Exact transparent boundary for Crank–Nicolson propagation

An orbital on an infinite wire can be propagated on a finite central region. The lead amplitudes are eliminated from the Crank–Nicolson (Cayley) step, and a source term and a memory sum replace them. "Exact" means here that the central amplitudes are identical to those of the same Cayley step on the infinite grid.

PREMISES AND CONVENTIONS

1. The orbital is the Kohn–Sham envelope function of one transverse subband of a nanowire in the effective-mass approximation, without coupling to other subbands. On a grid of spacing a, the three-point form of −(ħ²/2m*) d²/dx² gives the hopping element −h with h = ħ²/(2m*a²) > 0, and the site energy 2h plus the local potential energy.

2. The grid consists of a finite central region and semi-infinite leads α. The leads are not coupled to one another. Before the bias, each lead has the constant site energy e and the hopping −h. The values of e and h may differ between leads; their lead index is suppressed.

3. The first site of lead α is coupled by −h to one central site. The unit vector on that central site is |α⟩, and the unit vector on the first lead site is |1⟩. The projector on the central site is P_α = |α⟩⟨α|.

4. From t = 0 the potential energy in lead α is shifted uniformly by a real function U_α(t). The central Hamiltonian may vary in any way.

5. The time step is Δt, with t(m) = mΔt and δ = Δt/(2ħ). With ħ = 1 this is δ = Δt/2. In the step from m to m+1 the Hamiltonian is represented by its midpoint value. Its central block H_C(m) is a Hermitian matrix. In time-dependent density functional theory it contains the Kohn–Sham potential assigned to that midpoint; the algebra below holds for whatever Hermitian H_C(m) is assigned.

The central amplitudes form the vector C(m), and C_α(m) = ⟨α|C(m)⟩. The unbiased lead Hamiltonian is H_α, and the initial lead amplitudes form the vector χ_α(0), which is square-summable unless stated otherwise. An asterisk denotes complex conjugation. For each lead define

B = (1 + iδH_α)⁻¹,
W = B(1 − iδH_α),
u_α(m) = exp[−(i/ħ) ∫ U_α(t) dt], integrated from 0 to (m+½)Δt.

RESULT

The central amplitudes obey the closed equation

[1 + iδH_C(m) + δ² Σ_α q_α(0)P_α] C(m+1)
 = [1 − iδH_C(m) − δ² Σ_α q_α(0)P_α] C(m) + S(m) + M(m).   (1)

The source and the memory term are

S(m) = 2iδ Σ_α |α⟩ u_α(m) y_α(m), with y_α(m) = h⟨1| B W^m |χ_α(0)⟩,   (2)

M(m) = −δ² Σ_α |α⟩ u_α(m) Σ_{k=0}^{m−1} [q_α(m−k) + q_α(m−k−1)] u_α(k)* [C_α(k+1) + C_α(k)].   (3)

For m = 0 the sum in (3) is empty. The lead coefficients are

q(m) = h² ⟨1| B W^m |1⟩.   (4)

The zeroth coefficient satisfies

δ²q(0)² + (1 + iδe)q(0) − h² = 0,   (5)

and is the root

q(0) = {−(1 + iδe) + √[(1 + iδe)² + 4δ²h²]}/(2δ²),   (6)

with the principal square root, whose real part is positive. Let

Z(m) = Σ_{k=0}^{m} q(k)q(m−k), Z(−1) = 0.

For m ≥ 1 the higher coefficients follow from

q(m) = {(1 − iδe)q(m−1) − δ²[Σ_{k=1}^{m−1} q(k)q(m−k) + 2Z(m−1) + Z(m−2)]} / [1 + iδe + 2δ²q(0)].   (7)

The coefficients q(m) do not contain the bias. The bias of lead α enters (1) through the phase factors u_α.

PROOF

Step 1. Removing the lead bias.

Write the lead part of the orbital as exp[−iφ_α(t)] χ_α(t), where φ_α(t) = (1/ħ)∫U_α dt′ from 0 to t. The time derivative of the phase cancels U_α in the lead equation. What remains is

iħ dχ_α/dt = H_α χ_α − h exp(iφ_α) C_α |1⟩,
iħ dC/dt = H_C C − h Σ_α |α⟩ exp(−iφ_α) ⟨1|χ_α⟩.

The transformed Hamiltonian is Hermitian, its lead blocks are constant, and φ_α(0) = 0 leaves the initial amplitudes unchanged. The Cayley step is applied in this gauge, with the phases taken at the midpoints.

Step 2. The two block equations.

The Cayley step for a Hamiltonian H is (1 + iδH)Ψ(m+1) = (1 − iδH)Ψ(m). Let σ_α(m) = C_α(m+1) + C_α(m). The lead and central rows are

(1 + iδH_α)χ_α(m+1) = (1 − iδH_α)χ_α(m) + iδh u_α(m)* σ_α(m)|1⟩,   (8)

[1 + iδH_C(m)]C(m+1) = [1 − iδH_C(m)]C(m)
 + iδ Σ_α |α⟩ u_α(m) h⟨1|χ_α(m+1) + χ_α(m)⟩.   (9)

Step 3. Solving the lead equation.

H_α is bounded and self-adjoint, so its spectrum is real and B exists, with norm at most 1. W is unitary because (1 − iδE)/(1 + iδE) has modulus 1 for real E. For one lead, with its index suppressed, multiplication of (8) by B gives

χ(m+1) = Wχ(m) + iδh u(m)* σ(m) B|1⟩.

Iteration from m = 0 yields

χ(m) = W^m χ(0) + iδh Σ_{k=0}^{m−1} W^(m−1−k) B|1⟩ u(k)* σ(k).

Equation (9) needs the sum of two successive lead vectors. Since

1 + W = B[(1 + iδH_α) + (1 − iδH_α)] = 2B,

this sum is

χ(m+1) + χ(m) = 2Bχ(m) + iδh u(m)* σ(m) B|1⟩.

Insert the iterated χ(m). In the term with index k, the operator is 2B W^(m−k−1) B = B W^(m−k−1) + B W^(m−k), because B and W commute. Projection with h⟨1| and definition (4) then give

h⟨1|χ(m+1) + χ(m)⟩ = 2y(m) + iδq(0)u(m)*σ(m)
 + iδ Σ_{k=0}^{m−1} [q(m−k) + q(m−k−1)] u(k)* σ(k).   (10)

Step 4. Closing the central equation.

Insert (10) into (9). The first term gives S(m), and the sum gives M(m), since (iδ)² = −δ². In the remaining term |u(m)|² = 1, so it equals −δ²q(0)[C_α(m+1) + C_α(m)] on the site |α⟩. Moving its C(m+1) part to the left gives (1).

Step 5. The equation for the coefficients.

For |z| < 1 define Q(z) = Σ_{m=0}^{∞} q(m)z^m. The series converges because W is unitary. Summing the geometric series gives

Σ z^m B W^m = B(1 − zW)⁻¹ = K(z)⁻¹,
K(z) = (1 − z) + iδ(1 + z)H_α.

Let g = ⟨1|K(z)⁻¹|1⟩, so Q = h²g, and let x solve K(z)x = |1⟩. Its first component is g. Without its first site, the lead is a copy of itself. The remaining rows therefore give the second component of x as iδ(1 + z)h g². The first row reads

[(1 − z) + iδ(1 + z)e]g − iδ(1 + z)h · iδ(1 + z)h g² = 1.

Multiplication by h² yields

[(1 + iδe) − (1 − iδe)z]Q(z) + δ²(1 + z)²Q(z)² = h².   (11)

Step 6. The zeroth coefficient and its branch.

At z = 0, equation (11) is (5). The Hermitian part of B is (1 + δ²H_α²)⁻¹, which is positive definite. Hence Re q(0) > 0. Solving (5) gives 2δ²q(0) + 1 + iδe as a square root of (1 + iδe)² + 4δ²h². Its real part is 1 + 2δ²Re q(0) > 1, so it is the principal root. This proves (6).

The same positivity makes (1) solvable. The Hermitian part of the matrix on its left side is 1 + δ² Σ_α Re q_α(0)P_α, which is at least the unit matrix, so the left-side matrix has no null vector.

Step 7. The recursion.

The coefficient of z^m in (11), for m ≥ 1, is

(1 + iδe)q(m) − (1 − iδe)q(m−1) + δ²[Z(m) + 2Z(m−1) + Z(m−2)] = 0.

The terms of Z(m) that contain q(m) add up to 2q(0)q(m). Collecting them with the first term gives (7). Its denominator has a real part greater than 1 by Step 6, so the division is allowed. This completes the proof.

SOURCE OF A STATIONARY INITIAL STATE

Let the orbital at t = 0 be a stationary state of energy E of the unbiased wire. Its lead part satisfies

H_α χ(0) − hC_α(0)|1⟩ = Eχ(0).

With w = (1 − iδE)/(1 + iδE) and the first lead amplitude χ₁ = ⟨1|χ(0)⟩, the source follows from boundary data:

y(m) = {w^m hχ₁ − iδC_α(0)[q(0)w^m + Σ_{k=0}^{m−1} (q(m−k) + q(m−k−1))w^k]}/(1 + iδE).   (12)

Proof. The sequences w^m χ(0) and w^m C_α(0) satisfy (8) with u = 1, as insertion of the stationary equation shows. Equation (10) therefore applies to them. Its left side becomes hχ₁(1 + w)w^m, and σ(k) becomes (1 + w)w^k C_α(0). Solving for y(m) and using (1 + w)/2 = 1/(1 + iδE) gives (12).

A scattering state has a bounded lead part that is not square-summable. H_α is a banded matrix and 1 + iδH_α has a bounded inverse, so by the Demko–Moss–Smith theorem the matrix elements of B decay exponentially away from the diagonal. The products used above then converge absolutely on bounded sequences, and (12) holds for scattering states too.

NUMERICAL ILLUSTRATION

Consider a model semiconductor nanowire with an assumed effective mass of 0.2 electron masses. The grid spacing is 1 nm and the time step is 2 fs. The central region has three sites, and one lead is attached to each end. All unbiased site energies are 2h, so e = 2h. At t = 0 the potential energy in the left lead is raised by 0.2 eV and then held constant; the right lead is unbiased.

The hopping energy is h = 0.190 eV, which gives δh = 0.289. The orbital starts in the central region with amplitudes (1/2, 1/√2, 1/2). The leads are empty at the start, so S(m) = 0. For the left lead the phase product in (3) is

u(m)u(k)* = exp[−iU(m−k)Δt/ħ],

where U is the constant shift; for the right lead it is 1.

Equations (6) and (7) give the dimensionless coefficients δ²q(m):

m = 0: real part 0.0623, imaginary part −0.0321
m = 1: real part 0.00773, imaginary part −0.0570
m = 2: real part −0.0283, imaginary part −0.0239
m = 3: real part −0.0141, imaginary part 0.00764

Step 7 gives the coefficients whose magnitudes relative to q(0) are plotted against the time step, with the effective mass held at 0.2 electron masses and the grid spacing at 1 nm. For short steps the three ratios approach 1, so the coefficients fade little from one step to the next. At Δt = 2 fs the ratios are 0.821, 0.528 and 0.228 for m = 1, 2 and 3.

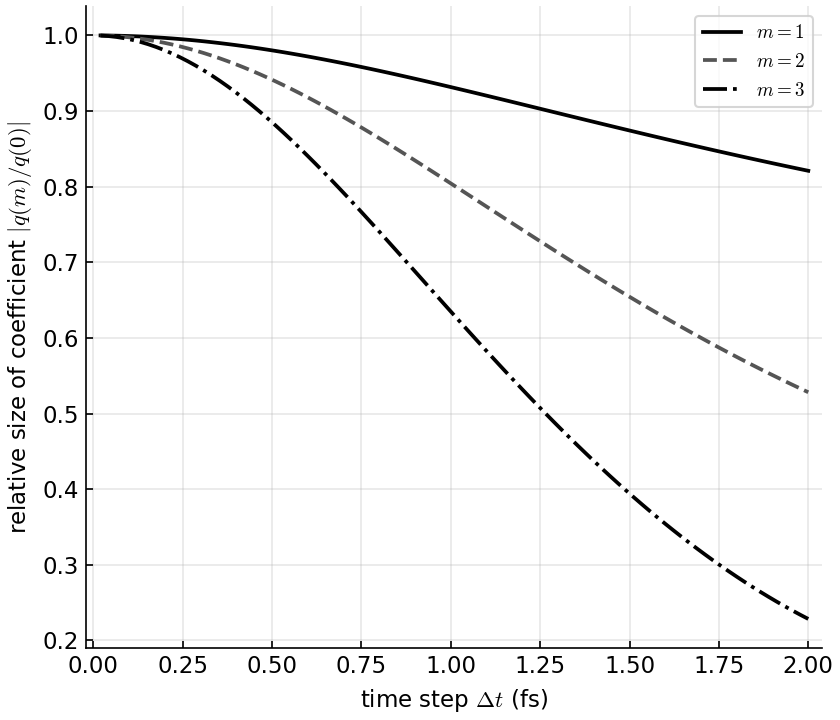

Four applications of (1) give the probability of finding the electron in the central region:

after step 1: 0.8872
after step 2: 0.6974
after step 3: 0.5934
after step 4: 0.5265

As a check, the whole wire was propagated by the Cayley step with fourteen explicit sites in each lead. After step 4 its central probability is 0.526485, against 0.526485 from the closed three-site equation.

The Cayley step on the whole wire is unitary, so the rest of the probability lies in the leads. In this model the central region holds a probability of 0.526 after 8 fs, and 0.474 has passed through the two boundaries.